1. On “super-Prestonian”: what is being compared

Let p be the nominal pressure on the wafer, V the sliding speed of the pad relative to it, and R the thickness of metal removed per unit time. The product q = pV, called the load below, is a power per unit area. Preston's law is R = Kq with constant K. For any positive, differentiable R(q), define the local exponent n and the running Preston coefficient K by

n = d ln R/d ln q = (q/R) dR/dq,   K(q) = R/q.   (1)

The logarithm of a dimensional quantity means that of its ratio to a fixed unit, which drops out on differentiation. Since ln K = ln R − ln q,

d ln K/d ln q = n − 1.   (2)

Removal is called super-Prestonian at a load where n > 1, so that K rises with the load, and sub-Prestonian where n < 1. The derivative is taken along a sequence of steady states. The slurry composition and the temperature T₀ of the cooling reservoir stay fixed, while the surface temperature T follows the load. Both temperatures are absolute.

2. On the premises, which set the range of validity

(a) Surface. Each site of the metal surface is either bare or covered by a reacted layer. The oxidiser turns bare sites into covered ones with the rate constant k₁. The pad strips covered sites with the rate constant k₂. Each stripping removes a thickness h of metal and leaves a bare site. No other route removes metal.

(b) Chemistry. The first rate constant has the Arrhenius form

k₁ = A exp[−E/(Rg T)],   (3)

where Rg is the gas constant and E a molar activation energy. A and E are constant. The oxidiser concentration at the surface is fixed and is included in A.

(c) Contact. The pad touches the wafer in patches of fixed length ℓ along the sliding direction, which carry a fixed mean pressure σ > p. Patches pass a site at random, independent times, and each passage strips a covered site with a fixed probability χ. None of ℓ, σ and χ depends on temperature.

(d) Heat. The friction coefficient μ is constant, and friction is the sole heat source. A fixed share γ of its power enters a surface zone with the single temperature T. This zone has a heat capacity C per unit area and loses heat to the reservoir through a constant conductance G per unit area.

(e) State. The quantities p, V and T are uniform over the wafer, polishing is steady, and the load and all the parameters above are positive.

3. On “k₂ is proportional to pV”: where each factor comes from

The patches carry the whole applied force, so they occupy the fraction p/σ of the nominal area. A site therefore spends the fraction p/σ of its time beneath a patch. One passage lasts ℓ/V, so the number of passages per unit time is (p/σ)/(ℓ/V). Multiplication by the stripping probability gives

k₂ = χpV/(σℓ) = κq,   κ = χ/(σℓ).   (4)

Pressure sets how many patches there are, and speed sets how quickly they pass. By premise (c), κ is independent of load and temperature.

4. On “the heating is proportional to pV”

The frictional force per unit area is μp, and it dissipates the power μpV per unit area. By premise (d) the energy balance of the surface zone is

C dT/dt = γμq − G(T − T₀).   (5)

Setting the left side to zero gives the steady temperature rise

ΔT = T − T₀ = rq,   r = γμ/G.   (6)

The source term in (5) contains neither T nor the state of the surface. Each load therefore has one steady temperature, and a departure from it decays as exp(−Gt/C). The heat capacity fixes this decay time and drops out of the steady state.

5. On the combination k₁k₂/(k₁ + k₂), and on the meaning of f

Let s be the covered fraction of the surface. Oxidation acts on the bare fraction 1 − s and stripping acts on s, so

ds/dt = k₁(1 − s) − k₂s.   (7)

At the steady temperature both rate constants are fixed, and any initial coverage relaxes as exp[−(k₁ + k₂)t] to the value at which the right side vanishes:

s = k₁/(k₁ + k₂),   f = 1 − s = k₂/(k₁ + k₂).   (8)

Thus f is the steady bare fraction, and 0 < f < 1 because both rate constants are positive. Strippings occur at the rate k₂s per site and each removes the thickness h, so

R = hk₂s = hk₁k₂/(k₁ + k₂),   or   h/R = 1/k₁ + 1/k₂.   (9)

The second form says that one cycle consists of a mean wait 1/k₁ for oxidation followed by a mean wait 1/k₂ for stripping. The share of the cycle spent waiting for oxidation is (1/k₁)/(1/k₁ + 1/k₂), which is again f. The fraction with k₂ in its numerator therefore measures control by the chemical step: fast stripping keeps the surface bare and leaves oxidation to set the pace.

6. On the differentiation, in three steps

First differentiate the second form of (9), with h constant:

−(h/R) d ln R = −(1/k₁) d ln k₁ − (1/k₂) d ln k₂.

Divide by −h/R = −(1/k₁ + 1/k₂). The coefficients become the two shares of the cycle time:

d ln R = f d ln k₁ + (1 − f) d ln k₂.   (10)

No derivative of f is missing here. Equation (10) is the differential of (9), with f evaluated at the state in question.

Next find how each rate constant responds to the load. From (4), d ln k₂/d ln q = 1. From (3), d ln k₁/dT = E/(Rg T²), and from (6), dT/d ln q = rq = ΔT. The chain rule gives

d ln k₁/d ln q = EΔT/(Rg T²) ≡ B.   (11)

B is thus the local exponent of the chemical rate constant in the load. The whole rise ΔT appears in a local derivative because a quantity proportional to q equals its own derivative with respect to ln q.

Finally insert both responses into (10):

n = fB + (1 − f) = 1 + f(B − 1).   (12)

Since R depends on p and V through their product, n is also the exponent in p at fixed V and the exponent in V at fixed p.

7. On “if and only if”

Equation (12) gives n − 1 = f(B − 1) with f > 0. Hence n − 1 has the sign of B − 1, and the thermal criterion is

n > 1   if and only if   B = EΔT/(Rg T²) > 1.   (13)

Likewise n = 1 at B = 1, and n < 1 for B < 1. In words, removal is super-Prestonian when heating makes the oxidation constant grow faster, in relative terms, than the load makes the stripping constant grow.

The first form in (12) is a weighted mean of B and 1, so n lies between them. The factor f sets the size of the departure from Preston's law and has no influence on its sign. Lowering A at a given load raises f and so enlarges |n − 1|, but it cannot turn sub-Prestonian into super-Prestonian removal.

8. On the T in the denominator: it moves with the load

The temperature in B is T₀ + ΔT, so B is not proportional to the load. Introduce θ = ΔT/T₀ and ε = E/(Rg T₀). Then

B = εθ/(1 + θ)²,   dB/dθ = ε(1 − θ)/(1 + θ)³.   (14)

B rises from zero to its maximum ε/4 at θ = 1 and falls thereafter. If ε ≤ 4, no load gives super-Prestonian removal. If ε > 4, the condition B > 1 reads θ² − (ε − 2)θ + 1 < 0, and it holds between the two roots

θ± = [ε − 2 ± √(ε(ε − 4))]/2.   (15)

The roots are positive and distinct and their product is 1, so θ₋ < 1 < θ₊. Over a range of loads with ΔT < T₀ the upper root is not reached, and the criterion reduces to q > q*, with the onset at

ΔT* = T₀θ₋,   q* = ΔT*/r = GT₀θ₋/(γμ).   (16)

The onset contains none of A, κ and h. It is fixed by the activation energy, the reservoir temperature and the thermal coefficient r.

A bracket for the onset follows from the sum of the roots, θ₊ + θ₋ = ε − 2. Since 0 < θ₋ < 1, the upper root lies between ε − 3 and ε − 2. Taking reciprocals and using θ₋ = 1/θ₊ gives

T₀/(ε − 2) < ΔT* < T₀/(ε − 3).   (17)

Putting T₀ in place of T in the criterion would give the onset as Rg T₀²/E = T₀/ε. That lies below the lower bound in (17), so this replacement underestimates the heating required.

9. On “super”: above which line?

Equations (4) and (9) give

K = hκs = K₀(1 − f),   K₀ = hκ.   (18)

As q tends to zero, k₂ vanishes while k₁ tends to its positive value at T₀. Then f tends to zero, K to K₀ and n to 1, and Preston's law is recovered as the limit of small load. At every positive load f > 0, so R < K₀q. Even where n > 1, the rate stays below the Preston line extrapolated from small loads.

What grows in the super-Prestonian range is the coverage. By (8), f/(1 − f) = k₂/k₁. The derivative of the logarithm of the left side is df/[f(1 − f)], and that of the right side is (1 − B) d ln q. Therefore

df/d ln q = f(1 − f)(1 − B).   (19)

Below the onset, stripping gains on oxidation and the surface grows barer. Just above it, oxidation gains and the coverage recovers. The onset is thus a local maximum of f and, by (18), a local minimum of K.

10. On an exponent taken from two loads

For a lower load qL and a higher load qH, with rates RL and RH and surface temperatures TL and TH, define the two-point exponent N = ln(RH/RL)/ln(qH/qL). Integration of (1) gives

N = [∫ n d ln q]/ln(qH/qL),   (20)

with the integral running from qL to qH. So N is the mean of n on a logarithmic scale of load.

N exceeds 1 when K is larger at qH than at qL. By (8) and (18), K increases with k₁/k₂, so k₁ must grow by a larger factor than k₂ between the two loads. With (3) and (4), N > 1 if and only if

(E/Rg)(1/TL − 1/TH) > ln(qH/qL).   (21)

This is the finite form of (13). If the interval contains the onset, contributions to N − 1 of opposite sign offset each other.

11. On which activation energy belongs in B

Raise T₀ at fixed load. By (6), T rises by the same amount, and k₂ is unchanged. Equation (10) then gives the apparent activation energy of the removal rate,

Eₐ ≡ Rg T² ∂ ln R/∂T₀ = fE.   (22)

Alternatively, vary the load while adjusting T₀ to hold T constant. Now k₁ is unchanged, and (10) gives the isothermal exponent

m = 1 − f < 1.   (23)

Without a change of surface temperature the model is therefore sub-Prestonian. Combining (12), (22) and (23),

n = m + EₐΔT/(Rg T²).   (24)

The energy in B is that of the oxidation step, E = Eₐ/(1 − m). Written with the apparent energy, the criterion is EₐΔT/(Rg T²) > 1 − m, and its right side is f instead of 1.

12. On why f drops out of the criterion

Replace (4) and (6), for this comment, by k₂ ∝ qᵃ and ΔT ∝ qᵇ with constant positive exponents a and b. Then d ln k₂/d ln q = a and dT/d ln q = bΔT, and (10) gives n = (1 − f)a + fbB. The condition n > 1 becomes

B > [1 + (1 − a)(1 − f)/f]/b.   (25)

The right side is independent of f when a = 1, and it equals 1 when b = 1 as well. The linear stripping law thus removes f from the criterion, and the linear heating law puts the threshold at B = 1.

13. A numerical illustration: a model of ruthenium in periodate slurry

Take a ruthenium film as the metal, periodate as the oxidiser of premise (a), and an oxidised surface layer as the covered state. Every parameter of this model is assumed, so the results belong to the model and are not measured properties of ruthenium or of a slurry.

For the chemistry assume E = 70 kJ/mol, k₁(T₀) = 5 s⁻¹ and h = 0.2 nm. For the contact assume σ = 10 MPa, ℓ = 20 μm and χ = 0.1. For the heating assume μ = 0.4, γ = 0.5 and G = 400 W/(m² K). The operating conditions are T₀ = 300 K and V = 1.5 m/s.

Equations (4), (6) and (18) give κ = 5.00 × 10⁻⁴ m²/J, r = 5.00 × 10⁻⁴ K m²/W and K₀ = 1.00 × 10⁻¹³ Pa⁻¹. Here ε = 28.1, which exceeds 4, so an onset exists. From (15) and (16),

θ₋ = 0.0384,   ΔT* = 11.53 K,   q* = 23.1 kW/m².

At the given speed this is a pressure p* = 15.4 kPa. The bounds (17) are 11.51 K and 11.97 K, whereas putting T₀ in place of T would give 10.69 K.

The table follows from (4), (6), (8), (9), (11) and (12), with (3) written as k₁ = k₁(T₀) exp[(E/Rg)(1/T₀ − 1/T)]. The middle row is the onset.

p (kPa) | ΔT (K) | k₁ (s⁻¹) | k₂ (s⁻¹) | f | B | R (nm/s) | n
5 | 3.75 | 7.07 | 3.75 | 0.347 | 0.34 | 0.490 | 0.77
10 | 7.50 | 9.91 | 7.50 | 0.431 | 0.67 | 0.854 | 0.86
15.4 | 11.5 | 14.1 | 11.5 | 0.449 | 1.00 | 1.27 | 1.00
20 | 15 | 19.0 | 15 | 0.441 | 1.27 | 1.68 | 1.12
40 | 30 | 64.1 | 30 | 0.319 | 2.32 | 4.09 | 1.42

B and n pass through 1 together, in the row where f is largest. There K has fallen to 0.551 K₀, and by 40 kPa it has recovered to 0.681 K₀. The two-point exponent between the first and last rows is N = 1.02, although the local exponent at these ends is 0.77 and 1.42.

In the last row the apparent activation energy is Eₐ = 22.3 kJ/mol, and EₐΔT/(Rg T²) = 0.739. This is below 1 but above f = 0.319, so removal is super-Prestonian, as (24) requires.

Doubling G halves r and, by (16), moves the onset to 30.7 kPa. The operating point at 20 kPa then lies below the onset: B falls from 1.27 to 0.67 and n from 1.12 to 0.80. With the same chemical and contact parameters, the stronger cooling turns super-Prestonian removal into sub-Prestonian removal.

The local exponent n is plotted against pressure at V = 1.5 m/s and T₀ = 300 K, together with B for G = 400 W/(m² K), and alone for twice that conductance. At the original conductance n starts from 1 at small load, dips below it and crosses it together with B at p* = 15.4 kPa, always lying between B and 1. With G doubled, the dip is deeper and the crossing moves to 30.7 kPa.

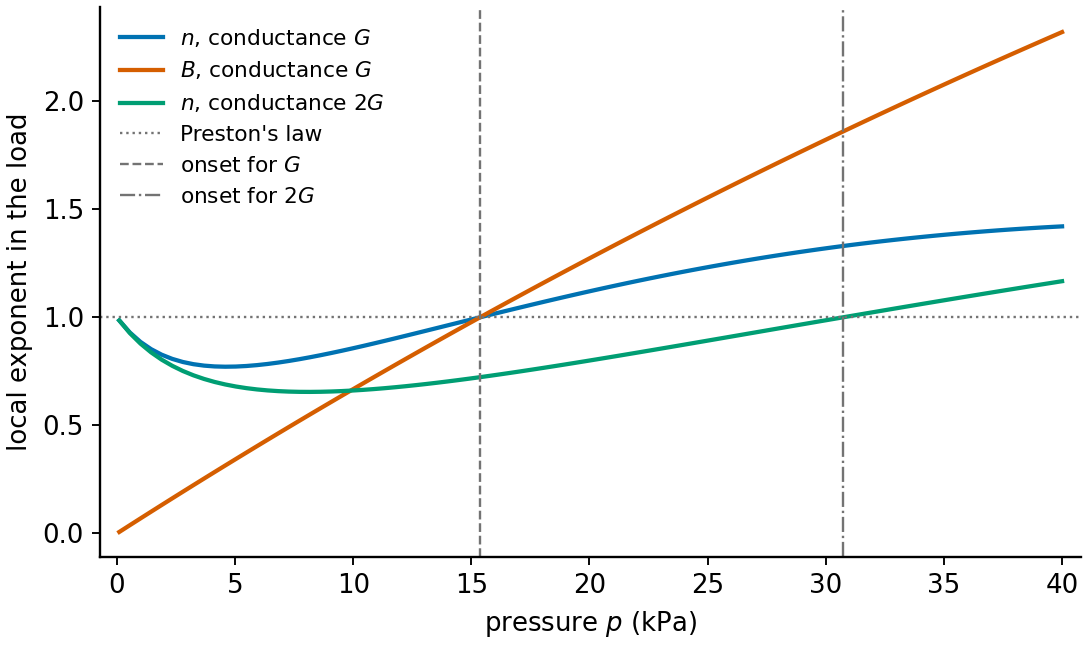

